\section{How a travelling-wave photodiode responds to changes in its line}

A germanium-on-silicon p-i-n photodiode is built as a transmission line of length $l$. Light enters at $x=0$ and travels towards the load at $x=l$. Its modulation envelope moves at the optical group velocity $v_o=c/n_g$, and electrical waves move at $v_e=c/n_e$. The line is a slow-wave line with $v_e<v_o$. The question is how the bandwidth responds when one property of the line is altered.

\subsection*{Response of the long line}

The premises are:
\begin{itemize}
\item The line is lossless and free of dispersion, and the load equals its characteristic impedance $Z_0$.
\item The photocurrent follows the local optical power without delay.
\item The modal absorption coefficient is $\kappa=\Gamma\alpha$, with confinement factor $\Gamma$ and material absorption coefficient $\alpha$. The device is long, $\kappa l\to\infty$.
\item The input end has a real voltage reflection coefficient $\gamma$, with $\gamma=1$ for an open end and $\gamma=0$ for an end terminated in $Z_0$.
\end{itemize}

With time dependence $e^{j\omega t}$ and total photocurrent amplitude $I_0$ at low frequency, the element $dx$ injects
\begin{equation}
dI=I_0\,\kappa e^{-\kappa x}e^{-j\omega x/v_o}\,dx .
\end{equation}
It sees $Z_0$ on both sides, so half of this current travels forward and half backward. The backward half returns from the input end multiplied by $\gamma$. Writing the load current as $I_0e^{-j\omega l/v_e}H$ gives
\begin{equation}
H=\frac{1}{2}\int_0^\infty \kappa e^{-\kappa x}\left[e^{j\omega x(1/v_e-1/v_o)}+\gamma e^{-j\omega x(1/v_e+1/v_o)}\right]dx ,
\end{equation}
and therefore
\begin{equation}
H=\frac12\left[\frac{1}{1-j\omega/\omega_f}+\frac{\gamma}{1+j\omega/\omega_r}\right],\qquad
\omega_{f}=\frac{\kappa v_e}{1-v_e/v_o},\quad \omega_{r}=\frac{\kappa v_e}{1+v_e/v_o}.
\end{equation}

The bandwidth is the frequency at which $|H|^2$ has fallen to half its zero-frequency value. For the matched input, $H(0)=1/2$, so half the photocurrent reaches the load, and
\begin{equation}
f_m=\frac{\omega_f}{2\pi}=\frac{\kappa c}{2\pi(n_e-n_g)} .
\end{equation}

For the open input, $H(0)=1$. With $s=v_e/v_o=n_g/n_e$ and $p=\omega/(\kappa v_e)$,
\begin{equation}
|H|^2=\frac{1+s^2p^2}{[1+(1-s)^2p^2]\,[1+(1+s)^2p^2]} .
\end{equation}
Setting this to $1/2$ gives $(1-s^2)^2p^4+2p^2-1=0$, whose positive root yields
\begin{equation}
f_o=\frac{\kappa c}{2\pi n_e}\,p_o(s),\qquad p_o(s)=\left[1+\sqrt{1+(1-s^2)^2}\right]^{-1/2}.
\end{equation}
The factor $p_o$ rises with $s$, from 0.644 at $s=0$ to 0.707 at $s=1$. At $s=1/2$ it equals $2/3$, which gives $f_o=\Gamma\alpha v_e/(3\pi)$.

\subsection*{The starting device}

The intrinsic germanium layer has an assumed width $w=$ 4000 nm and an assumed thickness $d=$ 500 nm. Treated as a parallel-plate capacitor, it has capacitance per length $C'=\varepsilon_0\varepsilon_r w/d$. The permittivity is taken as the static value, $\varepsilon_r=$ 16.2 at 300 K (Ioffe Institute, compiled value). The electrodes have inductance per length $L'=g\mu_0$, with an assumed geometry factor $g=$ 0.3. Then
\begin{equation}
n_e=c\sqrt{L'C'}=\sqrt{g\,\varepsilon_r w/d},
\end{equation}
which is 6.24. The remaining assumed parameters are $n_g=$ 4.2, $\Gamma=$ 0.05 and $\alpha=$ 2000 cm$^{-1}$. They give $s=$ 0.674, $f_m=$ 234 GHz and $f_o=$ 52.3 GHz for this model device.

\subsection*{Question}

Starting from this device each time, predict the sign and size of the bandwidth change when
\begin{enumerate}
\item[(a)] the confinement factor is reduced to 0.025;
\item[(b)] the electrodes are reshaped so that $g$ becomes 0.6;
\item[(c)] the optical group index is reduced to 3.8;
\item[(d)] the open input end is terminated in $Z_0$.
\end{enumerate}
All other parameters are held fixed, except that the terminations follow $Z_0$ when $g$ changes.

\subsection*{Prediction by reasoning}

Compare currents generated at $x$ and at the input end. The forward current from $x$ reaches the load earlier by $x(n_e-n_g)/c$, because light covers the distance $x$ faster than the electrical wave. The reflected current from $x$ arrives later by $x(n_e+n_g)/c$. The mean absorption depth is $1/\kappa$, and it sets the scale of both time spreads.

\textbf{(a)} Halving $\Gamma$ doubles the absorption depth and hence every time difference. Both bandwidths must halve.

\textbf{(b)} Doubling $g$ raises $n_e$ by $\sqrt2$, so both spreads grow and both bandwidths fall. The matched bandwidth depends on the difference $n_e-n_g$, which grows by more than $\sqrt2$. The open bandwidth contains $1/n_e$ and the factor $p_o$, which also falls because $s$ falls. Since $p_o$ stays between its two limits, the new $f_o$ must lie between 0.644 and 0.707 of the old one.

\textbf{(c)} Faster light increases the lead of the forward current, so the matched bandwidth falls. With an open input the reflected current becomes less late, and the two effects oppose each other. The factor $p_o$ decides: $s$ falls, so $f_o$ falls too. The limits of $p_o$ keep it above 0.910 of its old value.

\textbf{(d)} Termination removes the late, reflected current. The zero-frequency current halves, and the bandwidth rises by
\begin{equation}
\frac{f_m}{f_o}=\frac{1}{(1-s)\,p_o(s)} .
\end{equation}
The limits of $p_o$ place this ratio between 4.33 and 4.76.

\subsection*{Prediction by calculation}

Inserting the changed parameters into the formulas for $f_m$ and $f_o$ gives the following values. Each ratio refers to the starting device with the same input termination.

\begin{center}
\begin{tabular}{lcccc}
\hline
Device & $f_m$ (GHz) & ratio & $f_o$ (GHz) & ratio\\
\hline
Start & 234 & 1 & 52.3 & 1\\
(a) smaller $\Gamma$ & 117 & 0.500 & 26.2 & 0.500\\
(b) larger $g$ & 103 & 0.441 & 36.0 & 0.687\\
(c) smaller $n_g$ & 196 & 0.836 & 51.8 & 0.990\\
\hline
\end{tabular}
\end{center}

Changes (b) and (c) reduce the matched bandwidth by a larger factor than the open one. The matched bandwidth rests on the difference of two indices, whereas the open bandwidth is governed mainly by $n_e$ itself.

For change (d), the first row gives a bandwidth ratio of 4.48. This gain does not mean more current at every frequency. The open and matched inputs deliver equal current when
\begin{equation}
\frac{4(1+s^2p^2)}{1+(1+s)^2p^2}=1,
\qquad\text{so}\qquad
f_\times=\frac{\kappa c}{2\pi n_e}\sqrt{\frac{3}{(1-s)(1+3s)}} .
\end{equation}
Here $f_\times=$ 133 GHz. Below $f_\times$ the open device delivers the larger current. At its own bandwidth $f_o$, for example, it delivers 0.707 of $I_0$, while the matched device delivers 0.488 of $I_0$ at that frequency. Above $f_\times$ the order is reversed, because the reflected current then reduces the magnitude of the sum. Terminating the input therefore raises the load current of this model device only at frequencies above $f_\times$; below it, the termination flattens the response by lowering it.

The open-input curve starts at twice the height of the matched one, falls earlier, and crosses it at $f_\times=$ 133 GHz, beyond which the matched input delivers slightly more current. Plotted is the load current amplitude $|H|$, in units of $I_0$, against the modulation frequency $f=\omega/2\pi$ for the starting device, with $\Gamma=$ 0.05, $\alpha=$ 2000 cm$^{-1}$, $n_g=$ 4.2 and $n_e=$ 6.24 held fixed. The vertical lines at $f_o$ and $f_m$ mark where each curve has fallen to $1/\sqrt2$ of its own zero-frequency value.

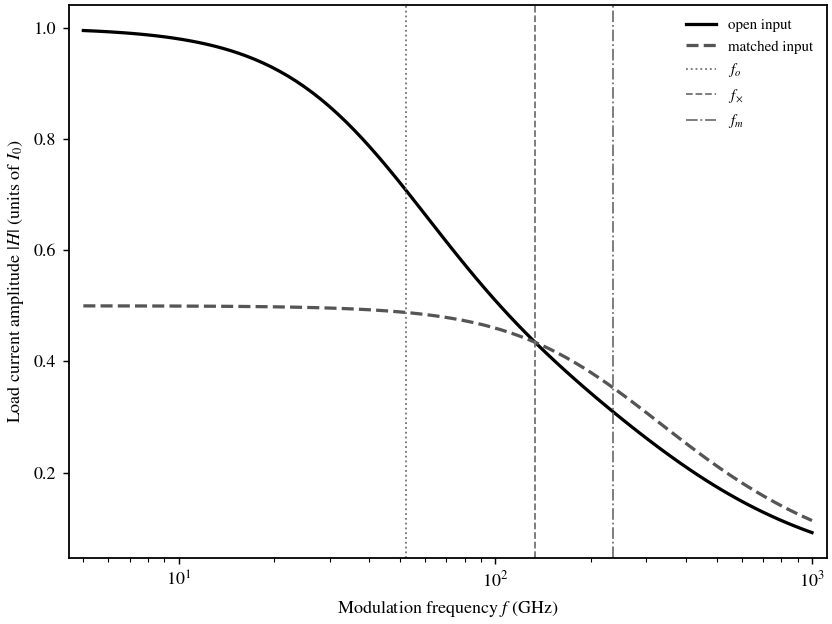

